## Excess stress and the closed Dodson–Tsao relaxation curve

An InGaAs layer on a GaAs substrate is modelled as a uniform, elastically isotropic film of thickness $h$. Its coherent misfit strain has magnitude $f$. Stresses and strains are counted positive in the sense of this misfit. Misfit dislocations at the interface relieve a strain $g$, equal in both in-plane directions, so that the film keeps the strain $\varepsilon=f-g$. At thickness $h$ the strain that the film keeps in mechanical equilibrium is $\varepsilon_{\rm eq}(h)$, and the relief at equilibrium is

$$g_e=f-\varepsilon_{\rm eq}(h)>0 .$$

The biaxial modulus is $M=2G(1+\nu)/(1-\nu)$, with shear modulus $G$ and Poisson ratio $\nu$, and the film stress is $\sigma=M(f-g)$. The quantity that drives relaxation is the excess stress

$$\sigma_{\rm ex}=M\,(g_e-g). \tag{1}$$

With a rate constant $K$ and a source term $g_0>0$, the relief obeys

$$\frac{dg}{dt}=K\,(g_e-g)^2\,(g+g_0),\qquad g(0)=0. \tag{2}$$

At fixed thickness and temperature, and with $S=g_e+g_0$, the solution for $0\le g<g_e$ is

$$K t=\frac{1}{S^{2}}\ln\frac{(g+g_0)\,g_e}{g_0\,(g_e-g)}+\frac1S\left[\frac{1}{g_e-g}-\frac1{g_e}\right]. \tag{3}$$

For $g_0\ll g_e$ the incubation time is $t_{\rm inc}=\ln(g_e/g_0)/(K g_e^2)$ to leading order. At late times $g_e-g$ approaches $1/(KSt)$.

### From excess stress to the rate law

Both derivations use the same kinetic premises. The misfit lines form two equal, mutually perpendicular arrays. A line has Burgers vector of length $b$, whose component in the interface and perpendicular to the line has magnitude $b_e$. An array of spacing $s$ relieves the strain $b_e/s$ across its lines, so each array has line length $g/b_e$ per unit area. The total is

$$\Lambda=\frac{2g}{b_e}.$$

A threading segment connects the end of a misfit line to the film surface. When it glides at speed $v$, it lengthens the misfit line at the rate $v$. With $N$ moving segments per unit area, $d\Lambda/dt=Nv$.

Two constitutive laws close the model. The speed is proportional to the excess stress, $v=B\sigma_{\rm ex}$. The density of moving segments is proportional to the excess stress and to the line length available for multiplication, $N=\eta\,\sigma_{\rm ex}(\Lambda+\Lambda_0)$, where $\Lambda_0$ represents the sources present before any relief. Hence

$$\frac{dg}{dt}=\frac{b_e}{2}Nv=\eta B\,\sigma_{\rm ex}^2\,(g+g_0),\qquad g_0=\frac{b_e\Lambda_0}{2}. \tag{4}$$

One factor of $\sigma_{\rm ex}$ comes from glide and the other from multiplication. Inserting (1) gives (2) with $K=\eta BM^2$. What remains is to derive (1) and to solve (2).

### First derivation: force on a segment, then partial fractions

**Excess stress.** Let the interface normal be $z$ and let a misfit line run along $y$. Its glide plane contains $y$ and makes an angle $\psi$ with the interface, so its unit normal is $\mathbf n=(\sin\psi,0,\cos\psi)$. The film stress tensor is $\mathrm{diag}(\sigma,\sigma,0)$.

When the threading segment advances by $d\ell$ along $y$, it sweeps a strip of the glide plane that spans the film. The area of this strip is $h\,d\ell/\sin\psi$. The stress does the work $\mathbf b\cdot\boldsymbol\sigma\mathbf n$ per unit area. Since $n_y=0$ and $\sigma_{zz}=0$, this is $\sigma b_x\sin\psi$. With the sense of advance chosen so that $b_x=b_e>0$, the total work is

$$\sigma b_e\sin\psi\;\frac{h\,d\ell}{\sin\psi}=\sigma b_e h\,d\ell .$$

The angle $\psi$ has cancelled. The segment is taken to move without change of shape, so the energy spent is that of the new misfit line, $T(h)\,d\ell$, where $T$ is the line energy per unit length. The net force on the segment is therefore

$$F=\sigma b_e h-T(h).$$

It vanishes at the stress $\sigma_{\rm eq}=T/(b_eh)$, which by Hooke's law corresponds to the strain

$$\varepsilon_{\rm eq}(h)=\frac{T(h)}{M b_e h}. \tag{5}$$

The excess stress is defined as the net force divided by $b_eh$:

$$\sigma_{\rm ex}=\frac{F}{b_eh}=M(f-g)-M\varepsilon_{\rm eq}=M(g_e-g).$$

This is (1), and (4) then gives (2).

**Integration.** For $0\le g<g_e$ the rate in (2) is positive, so $g$ increases with time and $t$ can be treated as a function of $g$:

$$Kt=\int_0^g\frac{dg'}{(g_e-g')^2(g'+g_0)} .$$

Put $u=g_e-g'$, so that $g'+g_0=S-u$. The integrand separates as

$$\frac{1}{u^2(S-u)}=\frac{1}{S u^2}+\frac{1}{S^2u}+\frac{1}{S^2(S-u)} .$$

To check it, bring the right side to the common denominator $S^2u^2(S-u)$. The numerator is $S(S-u)+u(S-u)+u^2=S^2$.

Since $du=-dg'$, the three terms integrate to

$$\frac1S\left[\frac1{g_e-g}-\frac1{g_e}\right],\qquad \frac1{S^2}\ln\frac{g_e}{g_e-g},\qquad \frac1{S^2}\ln\frac{g+g_0}{g_0}.$$

Their sum is (3).

**Incubation.** Fix the relieved fraction $\varphi=g/g_e$ between 0 and 1, and let $r=g_0/g_e$ tend to zero. Equation (3) becomes

$$K g_e^2t=\frac{1}{(1+r)^2}\ln\frac{\varphi+r}{r(1-\varphi)}+\frac{1}{1+r}\,\frac{\varphi}{1-\varphi}.$$

The term $\ln(1/r)$ grows without bound while the others stay finite. Hence $t/t_{\rm inc}\to1$ for every fixed $\varphi$ in this interval.

**Late approach.** Now let $u=g_e-g$ denote the relief still missing. Multiplying (3) by $Su$ gives

$$KSt\,u=1-\frac{u}{g_e}+\frac{u}{S}\ln\frac{(S-u)g_e}{g_0u}.$$

As $u\to0$ the last two terms vanish, because $u\ln u\to0$. Thus $KSt\,(g_e-g)\to1$, while $t\to\infty$. The equilibrium relief is not reached in a finite time.

### Second derivation: energy of the film, then an explicit solution in time

**Excess stress.** Consider the energy per unit area at fixed $h$. Equal strains $\varepsilon$ in two directions, each with stress $M\varepsilon$, store the energy density $\tfrac12(M\varepsilon^2+M\varepsilon^2)=M\varepsilon^2$. The misfit lines add $\Lambda T=2gT/b_e$. With the number of threading segments held fixed, the part of the energy that depends on $g$ is

$$E(g)=Mh(f-g)^2+\frac{2gT}{b_e}.$$

Define $\varepsilon_{\rm eq}=T/(Mb_eh)$ and $g_e=f-\varepsilon_{\rm eq}$. Completing the square yields

$$E(g)=Mh\left[(g_e-g)^2+f^2-g_e^2\right].$$

The minimum lies at $g=g_e$, which identifies $\varepsilon_{\rm eq}$ as the equilibrium strain without a calculation of forces. The energy released per unit length of new misfit line is

$$-\frac{dE}{d\Lambda}=-\frac{b_e}{2}\frac{dE}{dg}=b_ehM(g_e-g).$$

Divided by $b_eh$, this driving force is the excess stress (1). Equation (4) again supplies (2).

**Solution forward in time.** Compare the lines and sources available for multiplication with the relief still missing, through the ratio

$$y=\frac{g+g_0}{g_e-g},\qquad y(0)=y_0=\frac{g_0}{g_e}.$$

The inverse relations are $g_e-g=S/(1+y)$ and $g+g_0=Sy/(1+y)$. Differentiating $y$ and using (2),

$$\frac{dy}{dt}=\frac{S}{(g_e-g)^2}\frac{dg}{dt}=KS(g+g_0)=KS^2\frac{y}{1+y}. \tag{6}$$

The squared excess stress has cancelled.

The Lambert function $W(z)$ is defined for $z>0$ as the positive root of $We^W=z$. Differentiating this definition gives $dW/dz=W/[z(1+W)]$. Choose

$$z(t)=y_0e^{y_0}e^{KS^2t},\qquad \frac{dz}{dt}=KS^2z .$$

The chain rule then gives $dW/dt=KS^2W/(1+W)$, which is (6). The initial value is $W(y_0e^{y_0})=y_0$. The right side of (6) is smooth for $y>0$, so the solution with this initial value is unique, and $y=W(z)$. The relief follows explicitly:

$$g(t)=g_e-\frac{S}{1+W\!\left(y_0e^{y_0}e^{KS^2t}\right)}. \tag{7}$$

To recover the closed form for the time, take the logarithm of $ye^y=z$:

$$KS^2t=(y-y_0)+\ln\frac{y}{y_0}. \tag{8}$$

Because $y=S/(g_e-g)-1$ and $y_0=S/g_e-1$, the first bracket is $S[1/(g_e-g)-1/g_e]$. The logarithm is that of $(g+g_0)g_e/[g_0(g_e-g)]$. Division by $S^2$ gives (3).

**Both limits from (8).** For fixed $y$ and $y_0\to0$, the term $\ln(1/y_0)$ dominates, and $S\to g_e$. This gives $t_{\rm inc}$. The next term locates this time on the curve: $KS^2t-\ln(1/y_0)$ tends to $y+\ln y$, which is zero at $y=W(1)$. In the limit $g_0/g_e\to0$, the relieved fraction at $t_{\rm inc}$ is therefore $W(1)/[1+W(1)]=$ 0.362.

For $t\to\infty$, $y$ grows without bound and $\ln y/y\to0$. Then $y/(KS^2t)\to1$, and $g_e-g=S/(1+y)$ approaches $1/(KSt)$.

**Fastest relaxation.** The derivative of $(g_e-g)^2(g+g_0)$ with respect to $g$ is $(g_e-g)(g_e-2g_0-3g)$. For $g_0<g_e/2$ the rate thus peaks at $g=(g_e-2g_0)/3$, with the value $4KS^3/27$. There $y=1/2$, and (8) gives the time of the peak,

$$t_{\rm p}=\frac{1}{KS^2}\left[\frac12-\ln2-y_0+\ln\frac1{y_0}\right].$$

### What each route assumes

The following premises are common to both routes:

- The film is isotropic and linearly elastic, with one strain throughout its thickness and two equal line arrays.
- The line energy $T$ depends on $h$ but not on $g$, so misfit lines interact only through the mean strain $g$.
- Glide speed is linear in $\sigma_{\rm ex}$, and the density of moving segments follows the multiplication law stated above.
- Thickness, temperature and the coefficients $K$ and $g_0$ are constant, with $g(0)=0$, $g_0>0$ and $g_e>0$.

The first route assumes that a threading segment spans the film and translates without change of shape. It needs the stress tensor and the glide geometry, and it obtains $\varepsilon_{\rm eq}$ as the strain of zero net force. Its integration requires $g$ to increase monotonically, which the positive rate for $0\le g<g_e$ guarantees.

The second route assumes that the film has an energy per area that is the sum of a quadratic strain term and a term linear in line length. It obtains $\varepsilon_{\rm eq}$ from a minimum and does not use the inclination of the glide plane. Its solution in time requires $y>0$ and the uniqueness theorem for differential equations with a smooth right side.

### A model layer held at fixed thickness

To evaluate $\varepsilon_{\rm eq}$, assume the isotropic line energy

$$T(h)=\frac{Gb^2(1-\nu\cos^2\beta)}{4\pi(1-\nu)}\left[\ln\frac hb+1\right],$$

where $\beta$ is the angle between Burgers vector and line. Equation (5) then gives

$$\varepsilon_{\rm eq}(h)=\frac{b^2(1-\nu\cos^2\beta)}{8\pi(1+\nu)\,b_e h}\left[\ln\frac hb+1\right]. \tag{9}$$

The model layer has the assumed values $\cos\beta=1/2$, $b_e=b/2$, $b=$ 0.4 nm, $\nu=$ 0.3, $f=$ 0.014, $M=$ 120 GPa, $g_0=$ 10⁻⁵ and $K=$ 2000 s$^{-1}$. Growth is interrupted at $h=$ 30 nm with $g=0$, and the temperature is held.

Equation (9) gives $\varepsilon_{\rm eq}=$ 0.00401, so $g_e=$ 0.00999. The initial excess stress is 1.20 GPa. The incubation time is $t_{\rm inc}=$ 34.6 s, and the rate peaks at $t_{\rm p}=$ 33.6 s. At $t_{\rm inc}$, equation (7) gives a relieved fraction of 0.363.

| $g/g_e$ | $t$ from (3), in s | $t/t_{\rm inc}$ | $KSt\,(g_e-g)$ |
|---|---|---|---|
| 1/10 | 24.2 | 0.698 | 4.34 |
| 1/2 | 39.6 | 1.14 | 3.95 |
| 9/10 | 90.7 | 2.62 | 1.81 |
| 99/100 | 554 | 16.0 | 1.10 |

The last column falls toward 1, the late-time limit. In this model the step from 9/10 to 99/100 of the equilibrium relief takes longer than the whole relaxation up to 9/10.

The relieved fraction $g/g_e$ from (7) is plotted against time for three values of the source term $g_0$, with $h=$ 30 nm, $f=$ 0.014 and $K=$ 2000 s$^{-1}$ held fixed; the vertical line marks $t_{\rm inc}$ for $g_0=$ 10⁻⁵. Each tenfold reduction of $g_0$ delays the rise by nearly the same time and hardly changes its shape. All three curves end in a slow approach to equilibrium.

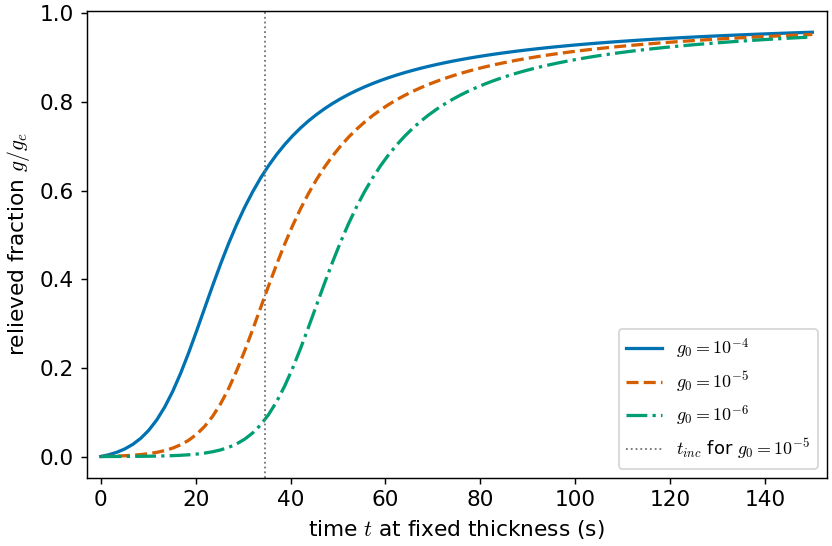

### Bounds while the layer grows

During growth $h$ changes, and with it $g_e$. From (9),

$$\frac{d}{dh}\left\{\frac{\ln(h/b)+1}{h}\right\}=-\frac{\ln(h/b)}{h^2}<0\qquad(h>b),$$

so $g_e$ rises as the layer thickens. Equation (3) then no longer gives the path itself, but it bounds the path between two thicknesses $h_1<h_2$, provided $K$ and $g_0$ stay constant.

Let $g_{e1}$ and $g_{e2}$ be the equilibrium reliefs at $h_1$ and $h_2$, and let $g=0$ at $h_1$. With $u=g_e(t)-g$, the rise of $g_e$ implies $du/dt\ge-Ku^2(g+g_0)$. While $u>0$, this gives $d(1/u)/dt\le K(g_{e2}+g_0)$. Hence $1/u$ stays finite, and $g$ stays below $g_e(t)$.

For $g<g_e$ the rate (2) increases with $g_e$. By the comparison theorem for first-order differential equations, the growing layer relaxes no more slowly than one with constant $g_{e1}$ and no faster than one with constant $g_{e2}$.

Take the same model layer growing from 30 nm to 33 nm at 0.06 nm/s, which lasts 50.0 s. The relief $g=g_{e1}/2$ is reached between 36.9 s and 39.6 s after the layer passes 30 nm. Both times lie within the growth interval, so the bounds apply.